# Which line knows about the gap?

A model molecule has a weak vibrational fundamental, $\nu_3$, and a strong one, $\nu_2$. The transition moment of $\nu_3$ is calculated by second-order perturbation theory (VPT2) as $\omega_2$ is lowered towards $\omega_3$. Cover the words on the figure and assign these ingredients to the three coloured lines:

- **A:** the harmonic moment, fixed by $\nu_3$'s own dipole derivative.
- **B:** moment borrowed from $\nu_2$, opposing A, of size nearly $\mu_2\kappa/[\sqrt2(\omega_2-\omega_3)]$, with dipole derivative $\mu_2=0.20$ D and a nearly constant coupling $\kappa$.
- **C:** four other corrections, with no denominator that vanishes as the gap closes. Their sizes are added, so none can cancel.

Then find the gap at which B equals A in size.

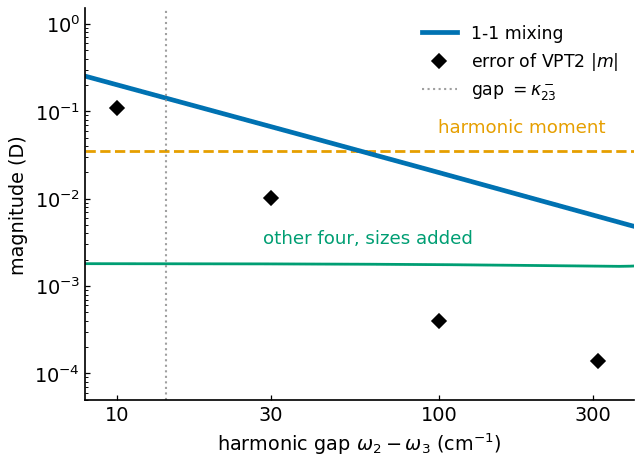

## Reasoning

On logarithmic axes, $1/\text{gap}$ falls one decade in height per decade in gap. Only the blue line does this, so it is B. The other two are flat or nearly so, and height separates them: A is the leading term, C a set of small corrections. Orange is A, teal is C.

The blue line also gives the coupling. At a gap of 100 cm⁻¹ it stands at about 0.02 D, so

$$\kappa\approx\frac{\sqrt2\times0.02\times100}{0.20}\approx14\ \text{cm}^{-1}.$$

Check this against the dotted line, which marks where gap and coupling are equal.

## The scale

C never exceeds about a twentieth of A. B outweighs C across the whole plot. At about 56 cm⁻¹ it equals A in size and nearly cancels it; at smaller gaps it outweighs A.

A large correction can still be accurate. The diamonds show the error in the moment's magnitude, judged against full diagonalization of the same model. At 100 cm⁻¹, B is more than half of A, yet the diamond lies some fifty times below the blue line. There the gap is seven times $\kappa$. At 30 cm⁻¹ it is only twice $\kappa$, and the error has grown to nearly a third of A. Compare B with A to see whether borrowing matters. The formula is safe only if the gap far exceeds both $\kappa$ and the difference between the fundamentals' own anharmonic shifts, here about 3 cm⁻¹.